FORMAL POTENTIAL OF A METAL ELECTRODE FROM SPECIFIC ION INTERACTION THEORY

Result to be derived

For the electrode Mᶻ⁺/M on the scale of the standard hydrogen electrode (SHE):

E°′ = E° + (RT ln10 / zF) [ −z² D + Σₖ ε(M,k) mₖ ],  D = A√I / (1 + B√I).

The index k runs over the anions of the bath. At 298.15 K the convention of specific ion interaction theory (SIT) sets A = 0.509 and B = 1.5.

1. Conventions

- m° = 1 mol/kg. The symbol mᵢ is the molality of ion i divided by m°, a pure number.
- zᵢ is the signed charge number of ion i. The metal ion M has charge number z > 0.
- I = ½ Σᵢ mᵢzᵢ² is the ionic strength, also a pure number. The sum runs over all ions, M included.
- Activity: aᵢ = γᵢmᵢ, with γᵢ → 1 at infinite dilution in the pure solvent.
- ε(M,k) is the interaction coefficient divided by 1 kg/mol. It belongs to decadic logarithms: it adds to log₁₀γ, not to ln γ.
- E is the potential of the metal lead at the M electrode minus that of a lead of the same metal at the SHE.
- e is the elementary charge, F = N_A e, R = N_A k_B.

2. Premises

P1. The M electrode and the SHE are each at equilibrium. M is pure, unstressed and at the standard pressure. At the SHE, H⁺ and H₂ are in their standard states.
P2. The salts are fully dissociated, and M is present as the free ion Mᶻ⁺.
P3. The potential difference across the liquid junction is zero, or has been subtracted from the reading.
P4. The long-range part of γ follows from the linearised Poisson–Boltzmann equation in a continuous solvent, with one distance of closest approach d for all ions.
P5. The remaining excess Gibbs energy is quadratic in the molalities. Its coefficients do not depend on I, and they vanish for pairs of ions with charges of the same sign.

3. Electrode potential

Let φ be the inner potential of the bath and φ′ that of the SHE solution. An ion in the bath has the electrochemical potential μᵢ + zᵢFφ. Write μ̃ₑ for the electrochemical potential of the electrons.

Equilibrium M ⇌ Mᶻ⁺ + z e⁻ at the right electrode requires

μ°(M) = μ(Mᶻ⁺) + zFφ + z μ̃ₑ(right).

Solved for the electrons:

μ̃ₑ(right) = [μ°(M) − μ(Mᶻ⁺)]/z − Fφ.

Equilibrium H⁺ + e⁻ ⇌ ½H₂ at the left electrode gives

μ̃ₑ(left) = ½μ°(H₂) − μ°(H⁺) − Fφ′.

Electrons equilibrate between each electrode and its lead. The two leads are the same metal, so the chemical parts of their electron potentials cancel in the difference:

E = −[μ̃ₑ(right) − μ̃ₑ(left)]/F.

Insert the two expressions and μ(Mᶻ⁺) = μ°(Mᶻ⁺) + RT ln a_M:

E = E° + (RT/zF) ln a_M + (φ − φ′),

E° = { μ°(Mᶻ⁺) − μ°(M) + z[½μ°(H₂) − μ°(H⁺)] } / (zF).

By P3 the last bracket in E is zero. Hence

E = E° + (RT/zF) ln(γ_M m_M).

The hydrogen side has contributed standard potentials and no activity coefficient, because its solution is the standard state and not the bath.

4. Definition of the formal potential

In a medium that fixes γ_M, define E°′ by

E = E°′ + (RT/zF) ln m_M.

Comparison with section 3 gives

E°′ = E° + (RT/zF) ln γ_M = E° + (RT ln10/zF) log₁₀γ_M.

The task is now to find log₁₀γ_M.

5. Long-range part of γ

Potential around one ion

Place an ion of charge q = zᵢe at the origin. The solvent has relative permittivity K, also inside r < d. The centres of all other ions stay at r > d.

Let nⱼ be the mean number density of ion j. With the Boltzmann factor to first order in the potential ψ, the charge density outside d is

Σⱼ nⱼzⱼe (1 − zⱼeψ/k_BT) = −(e²/k_BT) (Σⱼ nⱼzⱼ²) ψ.

The zeroth-order term has dropped out because the solution is neutral, Σⱼ nⱼzⱼ = 0. Poisson's equation becomes

(1/r) d²(rψ)/dr² = κ²ψ,  κ² = e² Σⱼ nⱼzⱼ² / (Kε₀k_BT).

The solution that vanishes at infinity is ψ = C exp(−κr)/r. For r < d there is no charge besides the central one, so

ψ = q/(4πKε₀r) + ψ_c,

with a constant ψ_c. This constant is the potential which the surrounding ions produce at the centre.

Continuity of dψ/dr at r = d fixes C:

C = q exp(κd) / [4πKε₀(1 + κd)].

Continuity of ψ at r = d then gives

ψ_c = q/(4πKε₀d) · [1/(1 + κd) − 1] = −qκ / [4πKε₀(1 + κd)].

Check by charge balance: the charge density −Kε₀κ²ψ, integrated over r > d, equals −q. The surrounding ions neutralise the central one.

Charging work

Raise the charge of this one ion from 0 to q through the values sq, with s from 0 to 1. One ion among many leaves κ unchanged. At stage s the surrounding ions produce the potential sψ_c at the centre, so their part of the work is

W = ∫₀¹ sψ_c q ds = ½qψ_c = −zᵢ²e²κ / [8πKε₀(1 + κd)].

The ion's own potential q/(4πKε₀r) occurs equally in the pure solvent, so its contribution to the charging work cancels against the reference state. Thus W is the long-range excess chemical potential per ion, and

ln γᵢ(long) = W/(k_BT).

Molality form

Let ρ be the mass of solvent per volume, taken as that of the pure solvent. Then nⱼ = N_A ρ m° mⱼ, and Σⱼ nⱼzⱼ² = 2N_A ρ m° I. Therefore

κ = κ₁√I,  κ₁ = √[2e²N_A ρ m° / (Kε₀k_BT)].

Division of W/(k_BT) by ln10 yields

log₁₀γᵢ(long) = −zᵢ² D,  D = A√I/(1 + B√I),

A = e²κ₁ / (8πKε₀k_BT ln10),  B = κ₁d.

The factor zᵢ² arises because the ion's charge enters twice: once as the charge that is moved, once as the source of the cloud that acts on it. A is fixed by the solvent and the temperature. B also contains the distance d, and SIT assigns it one value for all ions.

6. Excess Gibbs energy and the short-range part

From Gibbs energy to γ

Take w kilograms of solvent with amounts Nᵢ of the ions, so that mᵢ = Nᵢ/(w m°). Write the solute part of the Gibbs energy as

G = Σᵢ Nᵢ(μᵢ° + RT ln mᵢ − RT) + w m° RT Γ(m₁, m₂, …).

Differentiate with respect to Nᵢ at fixed w, T and pressure. In the ideal part the derivative of Nᵢ ln mᵢ − Nᵢ is ln mᵢ + 1 − 1 = ln mᵢ. In the excess part ∂mᵢ/∂Nᵢ = 1/(w m°) cancels the prefactor. Hence

μᵢ = μᵢ° + RT ln mᵢ + RT ∂Γ/∂mᵢ,  so ln γᵢ = ∂Γ/∂mᵢ.

Whatever function Γ is chosen, the coefficients of all ions now come from one Gibbs energy, and their cross derivatives agree: ∂ln γᵢ/∂mⱼ = ∂ln γⱼ/∂mᵢ.

Long-range term

Look for a function g(I) whose derivatives reproduce section 5. Since ∂I/∂mᵢ = zᵢ²/2,

½zᵢ² g′(I) = −zᵢ² ln10 · A√I/(1 + B√I).

The factor zᵢ² cancels, so one g serves all ions:

g(I) = −2 ln10 · A ∫₀ᴵ √y/(1 + B√y) dy.

With t = √y the integrand becomes 2t²/(1 + Bt) dt, and polynomial division gives

g(I) = −(4 ln10 · A/B³) [ ln(1 + B√I) − B√I + ½B²I ].

This cancellation rests on the common value of d. The long-range coefficients therefore satisfy the cross-derivative condition.

Short-range term

By P5 add a symmetric quadratic form:

Γ = g(I) + ½ Σᵢ Σⱼ bᵢⱼmᵢmⱼ,  bᵢⱼ = bⱼᵢ.

Its derivative with respect to mᵢ is Σⱼ bᵢⱼmⱼ. The factor ½ disappears because mᵢ occurs once in each of the two sums.

P5 sets bᵢⱼ = 0 for charges of the same sign. For a cation i and an anion j write bᵢⱼ = ln10 · ε(i,j). The sum for a cation M then runs over anions:

ln γ_M = ½z² g′(I) + ln10 · Σₖ ε(M,k) mₖ.

Divide by ln10:

log₁₀γ_M = −z²D + Σₖ ε(M,k) mₖ.

The other cations of the bath enter through I. Their own coefficients ε with the anions do not appear in γ_M, since the corresponding terms of Γ do not contain m_M.

7. Result

Insert log₁₀γ_M into the formal potential of section 4:

E°′ = E° + (RT ln10/zF) [ −z²D + Σₖ ε(M,k) mₖ ].

Signs: D > 0 lowers E°′. The ionic cloud stabilises Mᶻ⁺ in solution, which makes its reduction less favourable. A negative ε(M,k) acts in the same direction, a positive one against it.

Charge number: the long-range shift is −zDRT ln10/F. One factor z of z² is cancelled by the z electrons transferred.

Range: premises P1–P5, with A and B taken at the temperature of the bath.

8. Consequences

When does dissolved metal salt change the medium?

Let the bath contain one univalent anion X at fixed molality m_X, a univalent background cation, and Mᶻ⁺ at m_M. Neutrality sets the background cation at m_X − z m_M. Then

I = ½[z²m_M + (m_X − z m_M) + m_X] = m_X + ½z(z − 1)m_M.

For z = 1 the second term is zero. Exchange of background cation for metal ion at fixed m_X changes neither I nor the anion sum, so E°′ stays constant and E is linear in ln m_M with slope RT/F. For z > 1, E°′ belongs to the limit of small m_M or to a stated m_M.

Dependence on bath strength

For the same bath with z = 1, or with m_M → 0, I = m_X = m. Differentiation gives

dE°′/dm = (RT ln10/zF) { ε(M,X) − z²A / [2√m (1 + B√m)²] }.

If ε(M,X) ≤ 0, both terms in the braces are non-positive and the second is negative. E°′ then falls steadily as the bath is made stronger.

Determination of ε and E°

In the same bath form from readings the quantity

Y(m) = E°′ + zDRT ln10/F.

By the result of section 7, Y(m) = E° + (RT ln10/zF) ε(M,X) m. A plot of Y against m is a straight line with intercept E°, and its slope yields ε(M,X).

Hydrogen electrode in the bath itself

Suppose the reference is instead a hydrogen electrode in the same bath, with H₂ in its standard state and H⁺ at molality m_H. Then φ = φ′, and H⁺ has the activity γ_H m_H. Section 3 changes to

E = E° + (RT/zF) ln(γ_M m_M) − (RT/F) ln(γ_H m_H).

The activity coefficients contribute RT ln10/F times

(1/z) log₁₀γ_M − log₁₀γ_H = −(z − 1)D + Σₖ [ε(M,k)/z − ε(H,k)] mₖ.

For z = 1 the term in D cancels. The bracket of section 7 thus belongs to the SHE and must not be used with a hydrogen electrode immersed in the bath.

Single-ion convention

Add to Γ the term λ Σᵢ zᵢmᵢ, with λ any function of the molalities. In a neutral solution this term is zero, so the Gibbs energy is unchanged. Yet its derivative changes ln γᵢ by zᵢλ. The term with ∂λ/∂mᵢ is multiplied by Σᵢ zᵢmᵢ = 0 and drops out.

The formal potential of every metal ion in the bath moves by (RT/zF)·zλ = RTλ/F, the same amount for all z. Two conclusions follow.

- The difference between the formal potentials of two metals in one bath does not depend on λ.
- A change of the inner potential φ by −RTλ/F compensates the change in every μᵢ + zᵢFφ. The junction potential in P3 is therefore defined together with the convention for γ. The convention here is λ = 0 with the Γ of section 6.

9. Numerical illustration: silver ion in 0.5 mol/kg nitrate

Bath

A model silver bath at 298.15 K contains AgNO₃ at 0.01 mol/kg and NaNO₃ at 0.490 mol/kg. The nitrate molality is 0.5 mol/kg. With z = 1, the ionic strength formula of section 8 gives I = 0.5.

Model parameters: an assumed standard potential E° = 0.80 V and an assumed coefficient ε(Ag,NO₃) = −0.1 kg/mol. The potentials below are those of this model.

Coefficients A and B

Take a model solvent with assumed relative permittivity K = 78.4 and assumed density ρ = 997 kg/m³. The formula of section 5 gives A = 0.510, which agrees with the SIT value 0.509 within 1 percent. The SIT value B = 1.5 corresponds in this solvent to a distance of closest approach d = B/κ₁ = 0.457 nm. The SIT values of A and B are used from here on.

Activity coefficient

D = 0.509·√0.5 / (1 + 1.5·√0.5) = 0.1747

ε(Ag,NO₃) m = (−0.1)·(0.5) = −0.0500

log₁₀γ = −D + ε(Ag,NO₃) m = −0.2247

γ = 0.596

Formal potential

The factor RT ln10/F is 59.16 mV. The contributions to E°′ − E° are:

long-range part: −10.3 mV
short-range part: −2.96 mV
sum: −13.3 mV

The long-range part is the larger in magnitude. The formal potential is

E°′ = 0.80 V + (−13.3 mV) = 0.7867 V against the SHE.

Electrode potential

At the silver molality of this bath,

E = E°′ + (RT/F) ln m_Ag = 0.6684 V against the SHE.

Sensitivity

A change of ε(Ag,NO₃) by an assumed 0.05 kg/mol moves E°′ by 1.48 mV. By the derivative in section 8 the slope of E°′ with nitrate molality at this composition is −10.9 mV per mol/kg: a stronger nitrate bath has a lower formal potential.

Which of the two contributions lowers the formal potential more as the nitrate bath is made stronger? The plot shows both parts and their sum E°′ − E° for the silver electrode against nitrate molality, at 298.15 K with ε(Ag,NO₃) fixed at −0.1 kg/mol. The long-range part dominates at first but flattens, while the short-range part grows in proportion to the molality and overtakes it at 2.4 mol/kg.

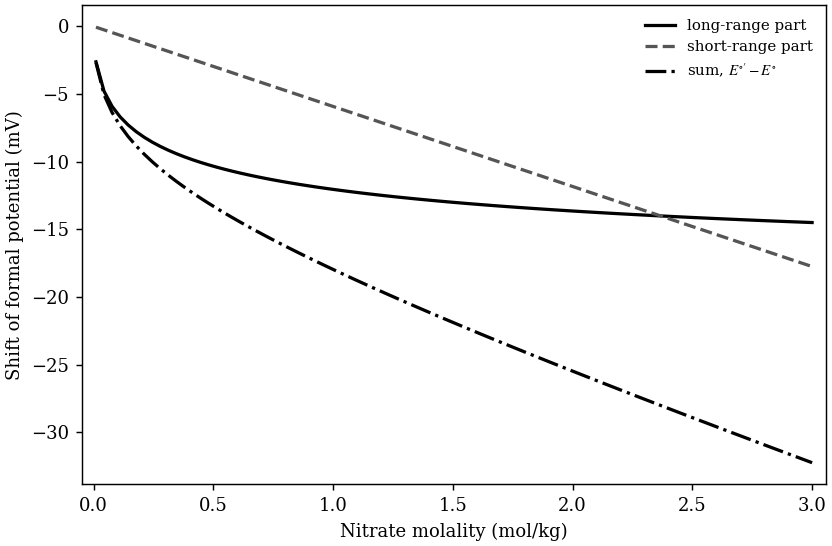

